# Length and velocity forms of excitonic transition moments

**Premises and notation.** The electrons are nonrelativistic, have mass $m$ and feel no spin-dependent force. The ground state $|0\rangle$ is a closed shell with filled spatial orbitals $v,v'$ and empty ones $c,c'$. Light couples in the dipole approximation. One Cartesian coordinate $x$ is followed, $p$ is the momentum along it, and a velocity is written $\dot x$. Except in Problem 4 the system is finite, and its orbitals $\varphi_n$ are discrete, real and orthonormal.

Two one-particle Hamiltonians occur. The reference Hamiltonian $h_0$ is the kinetic energy plus a local potential and has eigenvalues $e_n$. The quasiparticle Hamiltonian $H=h_0+\Sigma$ has eigenvalues $E_n$; its self-energy $\Sigma(\mathbf r,\mathbf r')$ is real, symmetric and independent of energy. The differences $\varepsilon_{cv}=e_c-e_v$ and $E_{cv}=E_c-E_v$ are positive. Matrix elements such as $x_{cv}$ and $p_{cv}$ are taken between eigenfunctions of $H$.

A singlet state $l$ with excitation energy $\Omega_l>0$ has the transition moment $M_l=\langle l|X|0\rangle$, where $X$ is the sum of the coordinates $x$ of all electrons. For a moment along $x$, the oscillator strength averaged over orientations is

$$f_l=\frac{2m\,\Omega_l}{3\hbar^2}\,|M_l|^2 . \tag{1}$$

A *length form* builds $M_l$ from elements of $x$. A *velocity form* builds it from elements of a velocity, divided by an energy.

## 1. Beside "the velocity is p/m"

**Problem.** Express $x_{cv}$ through a velocity element. Find the velocity that belongs to $h_0$ and the one that belongs to $H$.

**Solution.** The Heisenberg equation defines the velocity as $\dot x^H=(i/\hbar)[H,x]$. Let $H$ act to the left in the first term of the commutator and to the right in the second. This gives $[H,x]_{cv}=(E_c-E_v)\,x_{cv}$, and so

$$x_{cv}=\frac{\hbar\,\dot x^H_{cv}}{i\,E_{cv}} . \tag{2}$$

The step used one and the same operator three times: $H$ defines the velocity, its eigenfunctions define the matrix element, and its eigenvalues make the denominator.

A local potential commutes with $x$, and $[p^2,x]=-2i\hbar p$. Therefore

$$[h_0,x]=\frac{\hbar p}{im},$$

and the velocity of $h_0$ is $p/m$. For the self-energy, the product $\Sigma x$ has the integral kernel $\Sigma(\mathbf r,\mathbf r')\,x'$, while $x\Sigma$ has the kernel $x\,\Sigma(\mathbf r,\mathbf r')$. Hence

$$\dot x^H=\frac pm+\frac i\hbar[\Sigma,x],\qquad [\Sigma,x](\mathbf r,\mathbf r')=\Sigma(\mathbf r,\mathbf r')\,(x'-x). \tag{3}$$

*Margin note.* The factor $x'-x$ removes any part of $\Sigma$ proportional to $\delta(\mathbf r-\mathbf r')$. The extra velocity comes from the nonlocal part, which moves an electron from one point to another and so carries a current of its own.

## 2. Beside "the scissor leaves the orbitals unchanged"

**Problem.** Take $\Sigma=\Delta\,Q$, where $Q$ projects on the empty orbitals of $h_0$ and $\Delta$ is a constant. Find what this scissor operator does to $x_{cv}$, to the velocity element and to the strength of a transition between independent quasiparticles. Find the error made by keeping $p/m$ as the velocity.

**Solution.** Since $Q$ commutes with $h_0$, the two Hamiltonians share their orbitals. Both $x_{cv}$ and $p_{cv}$ are therefore unchanged, and $E_{cv}=\varepsilon_{cv}+\Delta$.

The projector does not commute with $x$. From $\langle c|Q=\langle c|$ and $Q|v\rangle=0$ follows $[Q,x]_{cv}=x_{cv}$. Equation (2) applied to $h_0$ gives $p_{cv}/m=(i/\hbar)\,\varepsilon_{cv}x_{cv}$, and (3) becomes

$$\dot x^H_{cv}=\frac{p_{cv}}{m}+\frac{i\Delta}{\hbar}\,x_{cv}=\frac{E_c-E_v}{e_c-e_v}\,\frac{p_{cv}}{m}. \tag{4}$$

The velocity element grows by the same factor as the gap. That factor cancels in (2), which leaves two matched quotients for the same number:

$$x_{cv}=\frac{\hbar\,\dot x^H_{cv}}{i\,E_{cv}}=\frac{\hbar\,p_{cv}}{i\,m\,\varepsilon_{cv}} . \tag{5}$$

The singlet pair state is $|cv\rangle=2^{-1/2}\sum_\sigma a^\dagger_{c\sigma}a_{v\sigma}|0\rangle$, where $a^\dagger$ and $a$ create and remove an electron of spin $\sigma$. Each spin contributes $x_{cv}/\sqrt2$ to its moment, so that

$$d_{cv}\equiv\langle cv|X|0\rangle=\sqrt2\,x_{cv}.$$

Let $f_0$ be the strength (1) without the scissor. With the scissor the moment stays and the energy rises, so the strength is $f_0E_{cv}/\varepsilon_{cv}$.

The mismatched quotient $\hbar p_{cv}/(imE_{cv})$ equals $x_{cv}\,\varepsilon_{cv}/E_{cv}$. Put into (1), it gives $f_0\,\varepsilon_{cv}/E_{cv}$, which is off by the factor $(\varepsilon_{cv}/E_{cv})^2$.

*Margin note.* For $\Delta>0$ the mismatch reverses the trend: the scissor raises the strength, and the mismatched formula lowers it.

## 3. Beside "take the energy out of the sum"

**Problem.** In the Tamm–Dancoff approximation the Bethe–Salpeter equation is

$$(\mathsf D+\mathsf K)A_l=\Omega_lA_l,\qquad A_l^\dagger A_l=1. \tag{6}$$

Here $A_l$ is the column of pair amplitudes $A_{l,cv}$, $\mathsf D$ is diagonal with entries $E_{cv}$, and the electron–hole kernel $\mathsf K$ is Hermitian and independent of energy.

(a) Write $M_l$ with velocity elements.

(b) Find what changes when each $E_{cv}$ in the denominators is replaced by $\Omega_l$.

(c) Find the current for which the common denominator $\Omega_l$ is right.

**Solution.** (a) The exciton is $|l\rangle=\sum_{cv}A_{l,cv}|cv\rangle$, so its moment is $M_l=A_l^\dagger d$. Inserting (2) term by term,

$$M_l=\frac{\sqrt2\,\hbar}{i}\sum_{cv}A^*_{l,cv}\,\frac{\dot x^H_{cv}}{E_{cv}} . \tag{7}$$

For a scissor, (5) allows each quotient to be written as $p_{cv}/(m\varepsilon_{cv})$. Equation (7) is the length form rewritten, with every pair keeping its own denominator.

(b) To shorten the formulas, call $\sqrt2\,\hbar/i$ times a velocity element a *current*. The bare current and the quasiparticle current are the columns

$$j^p_{cv}=\sqrt2\,[h_0,x]_{cv}=\frac{\sqrt2\,\hbar\,p_{cv}}{im},\qquad j^{\rm QP}_{cv}=\sqrt2\,[H,x]_{cv}=(\mathsf Dd)_{cv}.$$

With the common denominator they give the trial moments

$$M^p_l=\frac{A_l^\dagger j^p}{\Omega_l},\qquad M^{\rm QP}_l=\frac{A_l^\dagger j^{\rm QP}}{\Omega_l}.$$

The second is (7) with $E_{cv}$ replaced by $\Omega_l$. Multiply the adjoint of (6) by $d$ from the right to get $\Omega_lA_l^\dagger d=A_l^\dagger\mathsf Dd+A_l^\dagger\mathsf Kd$. Division by $\Omega_l$ gives

$$M_l-M_l^{\rm QP}=\frac{A_l^\dagger\,\mathsf Kd}{\Omega_l}. \tag{8}$$

The columns $A_l$ form a basis of the pair space. The two moments therefore agree for all excitons if, and only if, $\mathsf Kd=0$.

(c) Work in the space spanned by $|0\rangle$ and the pair states. Let $\hat D$ and $\hat K$ be the Hermitian operators that act as $\mathsf D$ and $\mathsf K$ on the pairs and give zero on $|0\rangle$. Then $\hat D+\hat K$ has the eigenstates $|0\rangle$ and $|l\rangle$, with energies $0$ and $\Omega_l$. Because $\hat K|0\rangle=0$, one of the two terms of its commutator with $X$ drops out:

$$\langle cv|[\hat K,X]|0\rangle=\sum_{c'v'}\mathsf K_{cv,c'v'}\,d_{c'v'}=(\mathsf Kd)_{cv}.$$

In the same way $[\hat D,X]$ gives $\mathsf Dd$. The velocity $(i/\hbar)[\hat D+\hat K,X]$ thus has the current $j$ with

$$j=j^{\rm QP}+\mathsf Kd,\qquad M_l=\frac{A_l^\dagger j}{\Omega_l}. \tag{9}$$

*Margin note.* The term missing in (8) is the commutator of the kernel with the position. Equation (9) repeats the rule of Problem 1 one level higher: the denominator $\Omega_l$ is an eigenvalue difference of $\hat D+\hat K$, so the velocity has to be that of $\hat D+\hat K$.

## 4. Beside "the binding energy is small"

**Problem.** Decide whether the relative error (8) is set by the binding energy, using a model semiconductor with one valence and one conduction band. It is a ring of $N\to\infty$ cells, and its vertical transitions are labelled by a wave number $-\pi<k\le\pi$ in units of the inverse cell length. In this periodic system (2) serves as the definition of the interband position element. Assume

$$E_k=E_0-2J\cos k,\qquad d_k=\frac{d_0}{\sqrt N},\qquad \mathsf K_{kk'}=-\frac gN,$$

with $J>0$ and $g>0$, and let $E_k$ contain a scissor shift $\Delta$. Find $M^{\rm QP}/M$ and $M^p/M$ for the bound exciton.

**Solution.** Equation (6) reads $(E_k-\Omega)A_k=(g/N)\sum_{k'}A_{k'}$. The right side does not depend on $k$, so $A_k\propto1/(E_k-\Omega)$. Summing over $k$, for $\Omega$ below the band, gives

$$1=g\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,\frac1{E_k-\Omega}=\frac{g}{\sqrt{(E_0-\Omega)^2-4J^2}} .$$

The exciton energy and its binding energy below the edge $E_0-2J$ are

$$\Omega=E_0-\sqrt{4J^2+g^2},\qquad E_b=\sqrt{4J^2+g^2}-2J .$$

Since $d_k$ is constant, $\mathsf Kd=-g\,d$. By (4), the bare current is $j^p=(\mathsf D-\Delta)\,d$. Equation (8) then yields

$$\frac{M^{\rm QP}}{M}=1+\frac g\Omega,\qquad \frac{M^p}{M}=1+\frac{g-\Delta}{\Omega}. \tag{10}$$

The error of $M^{\rm QP}$ is set by $g$. From $g^2=E_b(E_b+4J)$ it follows that $g$ exceeds $E_b$. The reason lies in the weights: $\Omega M^{\rm QP}/M$ is the mean of $E_k$ weighted with $A_kd_k$. These weights are positive across the whole band, and they put the mean at $\Omega+g$, above the edge at $\Omega+E_b$.

Take the assumed values $E_0=$ 4 eV, $J=$ 1 eV, $g=$ 0.5 eV and $\Delta=$ 0.8 eV. The model then has $\Omega=$ 1.94 eV and $E_b=$ 61.6 meV. Replacing every $E_k$ by the edge would suggest that the quasiparticle current overstates the strength by the factor $(1+E_b/\Omega)^2=$ 1.06. By (10) the factor is 1.58. The bare current gives the factor 0.714.

*Margin note.* In $M^p$ the omitted scissor term and the omitted kernel term have opposite signs, and they cancel at $\Delta=g$. Problem 6 finds conditions under which a cancellation of this kind follows from the structure of the equations.

## 5. Beside "now include the antiresonant amplitudes"

**Problem.** Return to real orbitals. For a real, symmetric, static interaction $W$ define

$$(ab|a'b')_W=\iint\varphi_a(\mathbf r)\varphi_b(\mathbf r)\,W(\mathbf r,\mathbf r')\,\varphi_{a'}(\mathbf r')\varphi_{b'}(\mathbf r')\,d^3r\,d^3r'.$$

With the bare interaction $V$ and the screened interaction $W$, the singlet kernel and the coupling block are

$$\mathsf K_{cv,c'v'}=2(cv|c'v')_V-(cc'|vv')_W,$$

$$\mathsf C_{cv,c'v'}=2(cv|c'v')_V-(cv'|c'v)_W .$$

The full static Bethe–Salpeter equation is

$$\begin{aligned}(\mathsf D+\mathsf K)A_l+\mathsf CB_l&=\Omega_lA_l,\\ \mathsf CA_l+(\mathsf D+\mathsf K)B_l&=-\Omega_lB_l,\end{aligned} \tag{11}$$

with $A_l^TA_l-B_l^TB_l=1$. Assume that both matrices $\mathsf D+\mathsf K\pm\mathsf C$ are positive definite, so that the energies and amplitudes can be taken real. In this convention a spin-independent one-particle operator $O$ has the transition element $\sqrt2\sum_{cv}(A_{l,cv}O_{cv}+B_{l,cv}O_{vc})$. Find the current that replaces (9).

**Solution.** The position is symmetric, $x_{vc}=x_{cv}$, so the length form is $M_l=(A_l+B_l)^Td$. The commutator of two real symmetric operators is antisymmetric, so a current is contracted with $A_l-B_l$. The trial moments become

$$M^p_l=\frac{(A_l-B_l)^Tj^p}{\Omega_l},\qquad M^{\rm QP}_l=\frac{(A_l-B_l)^Tj^{\rm QP}}{\Omega_l}.$$

Adding and subtracting the two lines of (11) gives

$$\begin{aligned}(\mathsf D+\mathsf K+\mathsf C)(A_l+B_l)&=\Omega_l(A_l-B_l),\\ (\mathsf D+\mathsf K-\mathsf C)(A_l-B_l)&=\Omega_l(A_l+B_l).\end{aligned} \tag{12}$$

Transpose the second line, use the symmetry of the matrices and multiply by $d$. The result is

$$j=j^{\rm QP}+(\mathsf K-\mathsf C)\,d,\qquad M_l=\frac{(A_l-B_l)^Tj}{\Omega_l}. \tag{13}$$

Dropping $\mathsf C$ makes $B_l=0$ and returns (9).

*Margin note.* The bare term $2(cv|c'v')_V$ is the same in $\mathsf K$ and $\mathsf C$, so it cancels from the current (13). It still acts on $\Omega_l$ and on the amplitudes through the first line of (12). In the Tamm–Dancoff current (9) it has no partner and remains.

## 6. Beside "but the interaction commutes with the position"

**Problem.** An interaction that is a function of the electron positions commutes with $X$ and adds nothing to the many-electron velocity. Show that (13) reproduces this, in the sense that $j=j^p$, under three premises:

1. The nonlocal self-energy is the static screened exchange $\Sigma(\mathbf r,\mathbf r')=-\rho(\mathbf r,\mathbf r')\,W(\mathbf r,\mathbf r')$, with $\rho(\mathbf r,\mathbf r')=\sum_v\varphi_v(\mathbf r)\varphi_v(\mathbf r')$ and with the same $W$ as in the kernel. Local terms are counted in $h_0$.
2. The orbitals and energies are self-consistent eigenfunctions and eigenvalues of this $H$.
3. The filled and empty orbitals together form a complete set, and all pairs are kept.

**Solution.** Let $P$ be the projector on the filled orbitals, whose kernel is $\rho$, and $Q$ the projector on the empty ones. The operator $QxP$ has the kernel

$$T(\mathbf r,\mathbf r')=\sum_{c'v'}\varphi_{c'}(\mathbf r)\,x_{c'v'}\,\varphi_{v'}(\mathbf r'),$$

and $PxQ$ has the kernel $T(\mathbf r',\mathbf r)$. The elements of $\mathsf K-\mathsf C$ are $(cv'|c'v)_W-(cc'|vv')_W$. Summing them against $x_{c'v'}$ produces these two kernels:

$$\big[(\mathsf K-\mathsf C)d\big]_{cv}=\sqrt2\iint\varphi_c(\mathbf r)\,W(\mathbf r,\mathbf r')\,\big[T(\mathbf r',\mathbf r)-T(\mathbf r,\mathbf r')\big]\,\varphi_v(\mathbf r')\,d^3r\,d^3r'.$$

Premise 3 means $Q=1-P$, so that

$$PxQ-QxP=Px-xP .$$

The square bracket in the integral is therefore $\rho(\mathbf r,\mathbf r')(x'-x)$. By premise 1, its product with $W$ is $-\Sigma(\mathbf r,\mathbf r')(x'-x)$. Comparison with (3) gives

$$\big[(\mathsf K-\mathsf C)d\big]_{cv}=-\sqrt2\,[\Sigma,x]_{cv}. \tag{14}$$

By premise 2, $(\mathsf Dd)_{cv}=\sqrt2\,[H,x]_{cv}=j^p_{cv}+\sqrt2\,[\Sigma,x]_{cv}$. The two self-energy commutators cancel in (13), which leaves

$$j=j^p,\qquad M_l=M^p_l . \tag{15}$$

*Margin note.* Under these premises the bare momentum, divided by the exciton energy, gives the length-form moment. Correcting the velocity for the self-energy and leaving out the kernel term destroys this agreement, because it keeps one of two terms that cancel.

*Margin note.* Two changes to the scheme leave a remainder that can be read off from (15). In the Tamm–Dancoff approximation the current (9) is $j^p+\mathsf Cd$. In the full equation, a further scissor $\Delta'$ added to $H$ at fixed kernel shifts $\mathsf D$ by $\Delta'$ and makes the current $j^p+\Delta'd$.

## 7. The π → π* strength of a model ethylene

**Problem.** Model the π bond of ethylene by two electrons in two orthonormal site orbitals at $x=-R/2$ and $x=+R/2$. The position is diagonal in the sites, and $h_0$ has the off-diagonal element $-t$ and equal diagonal elements. The momentum of the model is defined by $p=(im/\hbar)[h_0,x]$. The interactions depend on the sites occupied: $V_0$ and $W_0$ on one site, $V_1$ and $W_1$ between the two.

All parameters are assumed: $R=$ 1.35 Å, $t=$ 2.5 eV, $V_0=$ 11 eV, $V_1=$ 7 eV, $W_0=$ 9 eV and $W_1=$ 6 eV. The results are those of this model.

With the self-energy of Problem 6, find the π → π* oscillator strength for independent quasiparticles, in the Tamm–Dancoff approximation and from the full equation. Compare the length form with the velocity forms in each case.

**Solution.** *Orbitals.* Integrals become sums over the two sites. Symmetry fixes the π orbital as $\varphi_v=(1,1)/\sqrt2$ and the π* orbital as $\varphi_c=(-1,1)/\sqrt2$. There is one pair, so all matrices are numbers, and

$$\varepsilon=2t,\qquad x_{cv}=\frac R2,\qquad d=\frac R{\sqrt2}.$$

By (1), the reference strength is

$$f_0=\frac{2m\,\varepsilon\,d^2}{3\hbar^2}=\frac{2m\,tR^2}{3\hbar^2},$$

which is 0.399 at $\varepsilon=$ 5 eV.

*Self-energy.* Every element of $\rho$ is $1/2$, so $\Sigma$ has the diagonal elements $-W_0/2$ and the off-diagonal elements $-W_1/2$. The two orbitals are its eigenvectors, with eigenvalues $-(W_0+W_1)/2$ for π and $-(W_0-W_1)/2$ for π*. They are thus self-consistent, and they are complete on the two sites. Apart from a constant, $\Sigma$ is a scissor with $\Delta=W_1$, and the quasiparticle gap is $E=2t+W_1$. By (4) the velocity element is scaled by $E/\varepsilon=$ 2.20.

*Kernel.* On the two sites, the product $\varphi_c\varphi_v$ takes the values $(-1/2,1/2)$, and $\varphi_c^2$ and $\varphi_v^2$ both take the values $(1/2,1/2)$. The definitions of Problem 5 give

$$K=V_0-V_1-\frac{W_0+W_1}{2},\qquad C=V_0-V_1-\frac{W_0-W_1}{2},$$

so $K=$ −3.50 eV and $C=$ 2.50 eV. Their difference is $K-C=-W_1$. It removes the scissor from the current, as (14) requires, and $E+K-C=\varepsilon$.

*Tamm–Dancoff approximation.* Here $A=1$ and $\Omega_T=E+K=\varepsilon+C$. The three moments are

$$M=d,\qquad M^{\rm QP}=\frac{E}{\Omega_T}\,d,\qquad M^p=\frac{\varepsilon}{\Omega_T}\,d .$$

The current (9) is $(\varepsilon+W_1+K)\,d=\Omega_Td$, with one term each from the momentum, the self-energy and the kernel. Divided by $\Omega_T$, it returns $M=d$.

*Full equation.* The factors in (12) are $\varepsilon+2C$ and $\varepsilon$, both positive. Multiplying the two lines gives the energy. Multiplying the second line by $A+B$ and using $(A+B)(A-B)=1$ gives the amplitude:

$$\Omega=\sqrt{\varepsilon(\varepsilon+2C)},\qquad (A+B)^2=\frac{\varepsilon}{\Omega}.$$

Hence $\Omega M^2=\varepsilon d^2$ and $f=f_0$. The interaction raises the energy by the factor $\Omega/\varepsilon$ and lowers $M^2$ by the same factor. The bare current gives the same moment by (15), while the quasiparticle current gives a moment larger by $E/\varepsilon$.

*Strengths.* Each entry below is (1), evaluated with the energy of its row. The length form equals the velocity form with the matched current, which is $j^{\rm QP}$, (9) and (13) in the three rows.

| Level | Energy (eV) | Length form | With $j^{\rm QP}$ | With $j^p$ |
|---|---|---|---|---|
| Quasiparticles | $E=$ 11 | $f_0E/\varepsilon=$ 0.877 | $f_0E/\varepsilon=$ 0.877 | $f_0\varepsilon/E=$ 0.181 |
| Tamm–Dancoff | $\Omega_T=$ 7.50 | $f_0\Omega_T/\varepsilon=$ 0.598 | $f_0E^2/(\varepsilon\Omega_T)=$ 1.29 | $f_0\varepsilon/\Omega_T=$ 0.266 |
| Full equation | $\Omega=$ 7.07 | $f_0=$ 0.399 | $f_0E^2/\varepsilon^2=$ 1.93 | $f_0=$ 0.399 |

*Margin note.* Keeping the pair denominator as in (7) does not help if the numerator is mismatched. With $p_{cv}/m$ over $E$, the Tamm–Dancoff moment is $d\,\varepsilon/E$, and the strength is $f_0\Omega_T\varepsilon/E^2=$ 0.124 in place of 0.598.

*Margin note.* A further scissor $\Delta'$ at fixed kernel turns $E+K-C$ into $\varepsilon+\Delta'$. The full equation then gives $f_0(\varepsilon+\Delta')/\varepsilon$ in the length form and $f_0\varepsilon/(\varepsilon+\Delta')$ with the bare current. For an assumed $\Delta'=$ 0.5 eV these are 0.438 and 0.362.

*Margin note.* Dropping the coupling block changes the excitation energy of the model by the factor $\Omega_T/\Omega=$ 1.06, but it separates the length-form and bare-current strengths by the larger factor $(\Omega_T/\varepsilon)^2=$ 2.25. The product of these two Tamm–Dancoff strengths is $f_0^2$. Their geometric mean is therefore the π → π* strength of the full equation, 0.399, on which the length form and the bare-current velocity form agree.

The length-form and bare-current strengths close in on $f_0$ from opposite sides as the coupling block is restored, while the strength with $j^{\rm QP}$ moves away, from 1.29 to 1.93. The plot replaces $C$ by $\lambda C$ at fixed $\varepsilon$, $E$ and $K$, so that $\lambda=0$ is the Tamm–Dancoff row of the table and $\lambda=1$ is the full equation. By (12) the first two strengths are $f_0$ multiplied and divided by $(E+K-\lambda C)/\varepsilon$, which makes them mirror images on the logarithmic axis that meet only at $\lambda=1$.

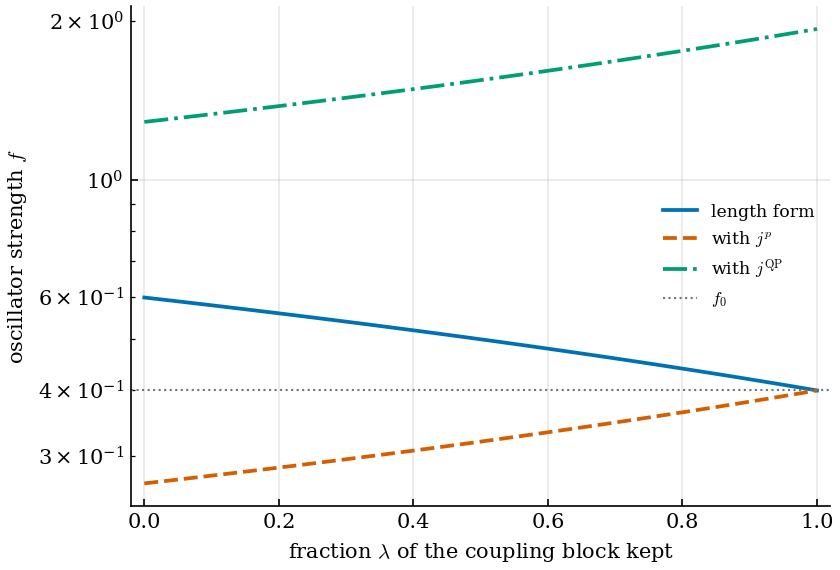

